\section*{Modified Luttinger theorem of the fractionalised Fermi liquid}

The volume enclosed by a Fermi surface follows from threading one flux quantum through a torus and computing the change of crystal momentum twice: from the microscopic Hamiltonian, and from the low-energy degrees of freedom (Oshikawa's argument).

\subsection*{Conventions and premises}

Take a periodic hypercubic lattice in $d\ge2$ dimensions with one orbital per cell, lengths $L_1,\dots,L_d$ and $N_c=\prod_jL_j$ cells. Coordinates run over $r_j=0,\dots,L_j-1$. The lengths are pairwise coprime and one of them is even; the thermodynamic limit is taken along such tori. The lattice constant and $\hbar$ equal 1 until the illustration. The electron numbers are $N_\uparrow=N_\downarrow=nN_c/2$.

\begin{enumerate}
\item[P1.] The Hamiltonian is
\begin{equation}
H=-\sum_{\mathbf r,\mathbf r',\sigma}t_{\mathbf r-\mathbf r'}\,c^\dagger_{\mathbf r\sigma}c_{\mathbf r'\sigma}+H_{\rm int},
\end{equation}
with hopping of finite range and a translation-invariant, short-ranged $H_{\rm int}$ built from the occupations $n_{\mathbf r\sigma}$. The ground state breaks neither translation symmetry nor the conservation of $N_\uparrow$ and $N_\downarrow$.

\item[P2.] The gapless excitations are quasiparticles with the charge and spin of the electron, at a sharp Fermi surface that is the same for both spins. Its occupied side contains $M$ allowed wave vectors per spin, and $M/N_c\to V_{\rm FS}/(2\pi)^d$.

\item[P3.] There is a deconfined $\mathbb Z_2$ gauge field with gapped flux excitations (visons). The quasiparticles are gauge neutral. Gauge-charged particles are gapped and carry a half-odd-integer value $q$ of $N_\uparrow=N/2+S^z$, where $N=N_\uparrow+N_\downarrow$: a neutral spinon has $q=\pm1/2$, a spinless holon $q=-1/2$. Low-energy states are products of a quasiparticle state and a gauge ground state, and translations act on each factor.

\item[P4.] The flux is inserted slowly enough to create no gapped excitation and to leave the quasiparticle occupation of each wave vector unchanged, but fast compared with tunnelling between gauge ground states.
\end{enumerate}

An ordinary Fermi liquid obeys P1, P2 and P4 and has no gauge factor.

\subsection*{Microscopic momentum transfer}

Define the translation $T_j=e^{-iP_j}$ by $T_jc^\dagger_{\mathbf r\sigma}T_j^{-1}=c^\dagger_{\mathbf r+\mathbf e_j,\sigma}$, and let $c^\dagger_{\mathbf k\sigma}=N_c^{-1/2}\sum_{\mathbf r}e^{i\mathbf k\cdot\mathbf r}c^\dagger_{\mathbf r\sigma}$. Couple a flux $\Phi$ through the cycle $j$ to the up spins, leaving the down spins unchanged:
\begin{equation}
t_{\boldsymbol\delta}\;\to\;t_{\boldsymbol\delta}\,e^{-i\Phi\delta_j/L_j}\qquad(\sigma=\uparrow),
\label{eq:peierls}
\end{equation}
where $\boldsymbol\delta$ is the displacement of the hop. In the band energy this replaces $k_j$ by $k_j+\Phi/L_j$.

Start from a ground state $|\Psi\rangle$ of momentum $P_j$ and raise $\Phi$ from 0 to $2\pi$. Since $H(\Phi)$ commutes with $T_j$ throughout, the evolved state $|\Psi'\rangle$ has the same $T_j$ eigenvalue.

To compare the two states, return to the original gauge with
\begin{equation}
U_j=\exp\Big(\frac{2\pi i}{L_j}\sum_{\mathbf r}r_j\,n_{\mathbf r\uparrow}\Big),\qquad
U_jc^\dagger_{\mathbf r\uparrow}U_j^\dagger=e^{2\pi ir_j/L_j}c^\dagger_{\mathbf r\uparrow}.
\label{eq:U}
\end{equation}
The phase is single valued on the torus. It multiplies each up-spin hop by $e^{2\pi i\delta_j/L_j}$, which cancels the factor in \eqref{eq:peierls} at $\Phi=2\pi$, and $U_j$ commutes with $H_{\rm int}$. Hence
\begin{equation}
U_jH(2\pi)U_j^\dagger=H(0),
\label{eq:restore}
\end{equation}
and the final state in the original gauge is $U_j|\Psi'\rangle$.

A translation replaces $r_j$ by $r_j-1$ in the exponent of \eqref{eq:U}. The layer that wraps round the torus adds $2\pi i$ times an integer, so
\begin{equation}
T_jU_jT_j^{-1}=e^{-2\pi iN_\uparrow/L_j}\,U_j .
\end{equation}
Thus $U_j|\Psi'\rangle$ has momentum $P_j+\Delta P_j$ with
\begin{equation}
\Delta P_j=\frac{2\pi N_\uparrow}{L_j}\pmod{2\pi},
\label{eq:micro}
\end{equation}
whatever the strength of the interaction.

\subsection*{Momentum taken by the quasiparticles}

By P4 the occupations are unchanged during the insertion. An up-spin quasiparticle carries one unit of $N_\uparrow$, so $U_j$ then shifts its wave vector by $2\pi/L_j$ along $j$. Down-spin quasiparticles are not shifted.

Fix the components of $\mathbf k$ transverse to $j$. On this line the occupied points form intervals. An interval of $m$ points runs from $k_-$ to $k_+=k_-+2\pi(m-1)/L_j$. The shift empties $k_-$ and fills $k_++2\pi/L_j$. Both changes lie at the Fermi surface, where P2 defines the quasiparticles, and the momentum gained is
\begin{equation}
k_++\frac{2\pi}{L_j}-k_-=\frac{2\pi m}{L_j}.
\end{equation}
A filled line is mapped onto itself. It may be counted by the same formula, since $m=L_j$ gives $2\pi$. Summing over all intervals and lines,
\begin{equation}
\Delta P_j^{\rm qp}=\frac{2\pi M}{L_j}\pmod{2\pi}.
\label{eq:qp}
\end{equation}

\subsection*{Momentum taken by the topological sector}

\paragraph{Gauge ground states.} Put Pauli operators $X_\ell,Z_\ell$ on the links, and represent the deconfined phase of P3 by
\begin{equation}
H_g=-K\sum_p\prod_{\ell\in p}Z_\ell,\qquad
G_{\mathbf r}=\prod_{\ell\ni\mathbf r}X_\ell=(-1)^s .
\label{eq:gauge}
\end{equation}
Here $K>0$, $p$ labels plaquettes, and the second relation is the Gauss law in the absence of gauge-charged particles. The background charge $s$ is 0 (even theory) or 1 (odd theory), the same on all sites by translation symmetry. Each link touches two sites, so $\prod_{\mathbf r}G_{\mathbf r}=1$; this is compatible with $s=1$ because $N_c$ is even.

In a ground state each plaquette product is $+1$. The $2^d$ such states are labelled by the Wilson loops $W_j=\prod Z_\ell=\pm1$ round the $d$ cycles. Parallel loops differ by a product of plaquettes, so translations preserve the labels and each of these states has a definite momentum. Take the gauge factor of $|\Psi\rangle$ to be one of them.

Define
\begin{equation}
\Omega_j(b)=\prod_{\ell:\;r_j=b\,\to\,b+1}X_\ell ,
\end{equation}
the product over the $N_c/L_j$ links that join layer $b$ to layer $b+1$. It shares zero or two links with each plaquette, so it commutes with $H_g$. It shares one link with the loop $W_j$, so it reverses $W_j$: it threads a vison through the cycle $j$.

\paragraph{The flux threads a vison.} A gauge-charged particle hops one step along $j$ with an amplitude proportional to $Z_\ell\,e^{-iq\Phi/L_j}$. The transformation $U_j$ multiplies its creation operator by $e^{2\pi iqr_j/L_j}$. At $\Phi=2\pi$ this cancels the flux phase on the links with $r_j<L_j-1$. On the closing links, from $L_j-1$ to $0$, there remains
\begin{equation}
e^{-2\pi iq(L_j-1)/L_j}\,e^{-2\pi iq/L_j}=e^{-2\pi iq}=-1,
\end{equation}
because $q$ is half-odd. To satisfy \eqref{eq:restore}, $U_j$ must also reverse $Z_\ell$ on these links. It therefore acts on the gauge factor as $\Omega_j(L_j-1)$. By P4 the insertion itself changes no Wilson loop and creates no gauge-charged particle, so the net effect on the gauge factor is this operator.

\paragraph{Momentum of the vison.} Translation gives $T_j\Omega_j(b)T_j^{-1}=\Omega_j(b+1)$. Multiply the Gauss law over the $N_c/L_j$ sites of layer $b+1$. Links within the layer occur twice and drop out, and links leaving it occur once:
\begin{equation}
\Omega_j(b)\,\Omega_j(b+1)=\prod_{\mathbf r:\;r_j=b+1}G_{\mathbf r}=(-1)^{sN_c/L_j}.
\end{equation}
Since $\Omega_j^2=1$, it follows that $T_j\Omega_j=(-1)^{sN_c/L_j}\Omega_jT_j$ on states obeying the Gauss law. The gauge factor thus gains
\begin{equation}
\Delta P_j^{\rm top}=\frac{\pi sN_c}{L_j}\pmod{2\pi}.
\label{eq:top}
\end{equation}

\subsection*{The theorem}

By P3 the momenta of the two factors add. Equating \eqref{eq:micro} with the sum of \eqref{eq:qp} and \eqref{eq:top},
\begin{equation}
\frac{2\pi N_\uparrow}{L_j}=\frac{2\pi M}{L_j}+\frac{\pi sN_c}{L_j}\pmod{2\pi},\qquad j=1,\dots,d.
\label{eq:balance}
\end{equation}
The number $D=N_\uparrow-M-sN_c/2$ is an integer because $N_c$ is even, and \eqref{eq:balance} says that each $L_j$ divides it. The lengths are pairwise coprime, so their product $N_c$ divides $D$. Hence $2D/N_c=n-2M/N_c-s$ is an even integer, and in the thermodynamic limit
\begin{equation}
\frac{2V_{\rm FS}}{(2\pi)^d}=n-s\pmod 2 .
\label{eq:general}
\end{equation}
Without a gauge factor the term \eqref{eq:top} is absent. This is the case $s=0$, Luttinger's theorem for the ordinary Fermi liquid.

An insulator has no Fermi surface, so the left side of \eqref{eq:general} vanishes modulo 2. A symmetric Mott insulator at $n=1$ that obeys P3 must therefore have $s=1$. The fractionalised Fermi liquid (FL$^*$) is the metal that retains this odd gauge sector on doping. Under P1--P4 it obeys
\begin{equation}
\boxed{\;\frac{2V_{\rm FS}}{(2\pi)^d}=n-1\pmod 2\;}
\label{eq:flstar}
\end{equation}
with no broken symmetry. Its Fermi volume differs from that of the ordinary Fermi liquid by half the Brillouin zone.

\subsection*{Hole areas on the square lattice}

Let $d=2$ and $n=1-x$, with hole doping $0<x<1$. The zone has area $A_Z=(2\pi)^2$, and the empty states occupy $A_h=A_Z-V_{\rm FS}$. Let $f$ be the hole area of one closed sheet divided by $A_Z$. The theorem fixes the total area; the number and position of the sheets are further premises in each case.

\paragraph{Ordinary Fermi liquid.} Equation \eqref{eq:general} with $s=0$ reads $2(1-A_h/A_Z)=1-x$ modulo 2. For a single sheet, with $0<A_h<A_Z$,
\begin{equation}
f_{\rm FL}=\frac{1+x}{2}.
\label{eq:fFL}
\end{equation}

\paragraph{Fractionalised Fermi liquid.} Equation \eqref{eq:flstar} reads $2(1-A_h/A_Z)=-x$ modulo 2, so $A_h/A_Z=x/2$. Take four hole pockets near $(\pm\pi/2,\pm\pi/2)$, related by the fourfold rotation. Translation symmetry is unbroken, so all four are distinct and
\begin{equation}
f_{\rm FL^*}=\frac{x}{8}.
\label{eq:fstar}
\end{equation}

\paragraph{N\'eel metal.} Take collinear order along $z$ with wave vector $\mathbf Q=(\pi,\pi)$ and no gauge sector. Both $N_\uparrow$ and $N_\downarrow$ remain conserved, and a one-site translation combined with a spin flip makes the two Fermi surfaces equal. The derivation with $s=0$ then applies, with $\mathbf r$ labelling magnetic cells along their primitive vectors. A magnetic cell holds $2(1-x)$ electrons, and the magnetic zone has area $A_Z/2$. With $A_h$ now the hole area in that zone,
\begin{equation}
2\Big(1-\frac{A_h}{A_Z/2}\Big)=2(1-x)\pmod 2,
\end{equation}
so again $A_h/A_Z=x/2$. Take pockets centred at $(\pm\pi/2,\pm\pi/2)$ and related by rotation. Opposite centres differ by a magnetic reciprocal vector, so two pockets are distinct and
\begin{equation}
f_{\rm N}=\frac{x}{4}.
\label{eq:fN}
\end{equation}
The two small-pocket states have the same total hole area, shared among different numbers of pockets.

\subsection*{Illustration}

Model one layer of Tl$_2$Ba$_2$CuO$_{6+\delta}$ as a one-band square lattice at the given doping $x=0.30$, with an assumed lattice constant $a=0.39$~nm. Take the ordinary Fermi liquid as the large-surface reference, and compare the other two states at the same doping. All values below are the model's.

First check \eqref{eq:balance} on a torus with $L_1=80$ and $L_2=81$, where $N_\uparrow=2268$. The FL$^*$ has 243 empty states per spin in each pocket, so $M=5508$. Along direction 1, in units of $2\pi$ and modulo 1, the quasiparticles take 0.85 and the vison takes 0.50. Their sum equals the microscopic transfer, 0.35, modulo 1.

Next restore units, so that a sheet has area $A=f\,(2\pi/a)^2$. For closed semiclassical orbits of quasiparticles of charge magnitude $e$, in a perpendicular field $B$ and without magnetic breakdown, Onsager's relation gives the frequency of the oscillations in $1/B$:
\begin{equation}
F=\frac{\hbar A}{2\pi e}=f\,\frac{h}{ea^2},\qquad \frac{h}{ea^2}=27.2\ \text{kT}.
\end{equation}
Equations \eqref{eq:fFL}, \eqref{eq:fN} and \eqref{eq:fstar} give:

\begin{center}
\begin{tabular}{lcccc}
\hline
State & Distinct sheets & $f$ & $A$ (nm$^{-2}$) & $F$ (kT)\\
\hline
Ordinary Fermi liquid & 1 & 0.650 & 169 & 17.7\\
N\'eel metal & 2 & 0.0750 & 19.5 & 2.04\\
FL$^*$ & 4 & 0.0375 & 9.73 & 1.02\\
\hline
\end{tabular}
\end{center}

The ratios are independent of the assumed $a$. The FL$^*$ frequency is half the N\'eel frequency, and it lies below the large-surface reference by the factor $4(1+x)/x=17.3$.

Onsager's relation turns the sheet areas \eqref{eq:fFL}, \eqref{eq:fN} and \eqref{eq:fstar} into frequencies at other dopings too, plotted here on a logarithmic scale against $x$ at fixed $a=0.39$~nm. The N\'eel and FL$^*$ frequencies are both proportional to $x$ and stay a factor of 2 apart, because the same hole area is shared among two pockets or four. The frequency of the ordinary Fermi liquid varies little and tends to $h/(2ea^2)=13.6$~kT as $x\to0$, so its ratio to the pocket frequencies grows as the doping falls.

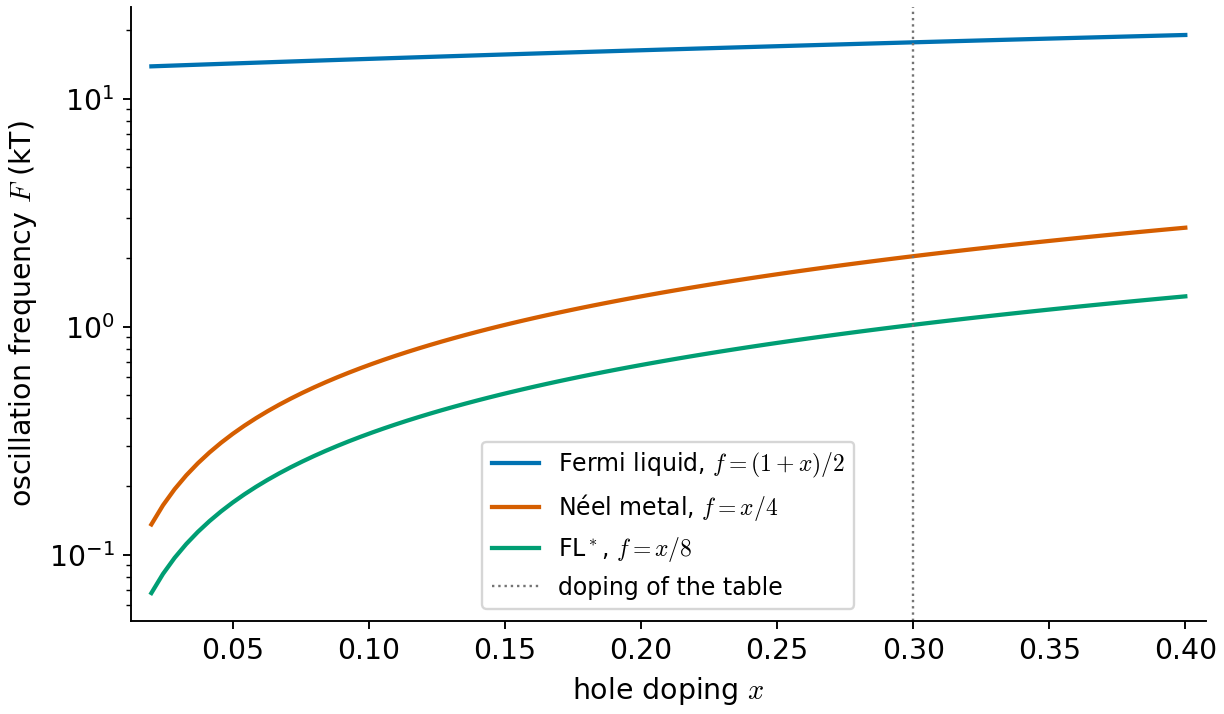

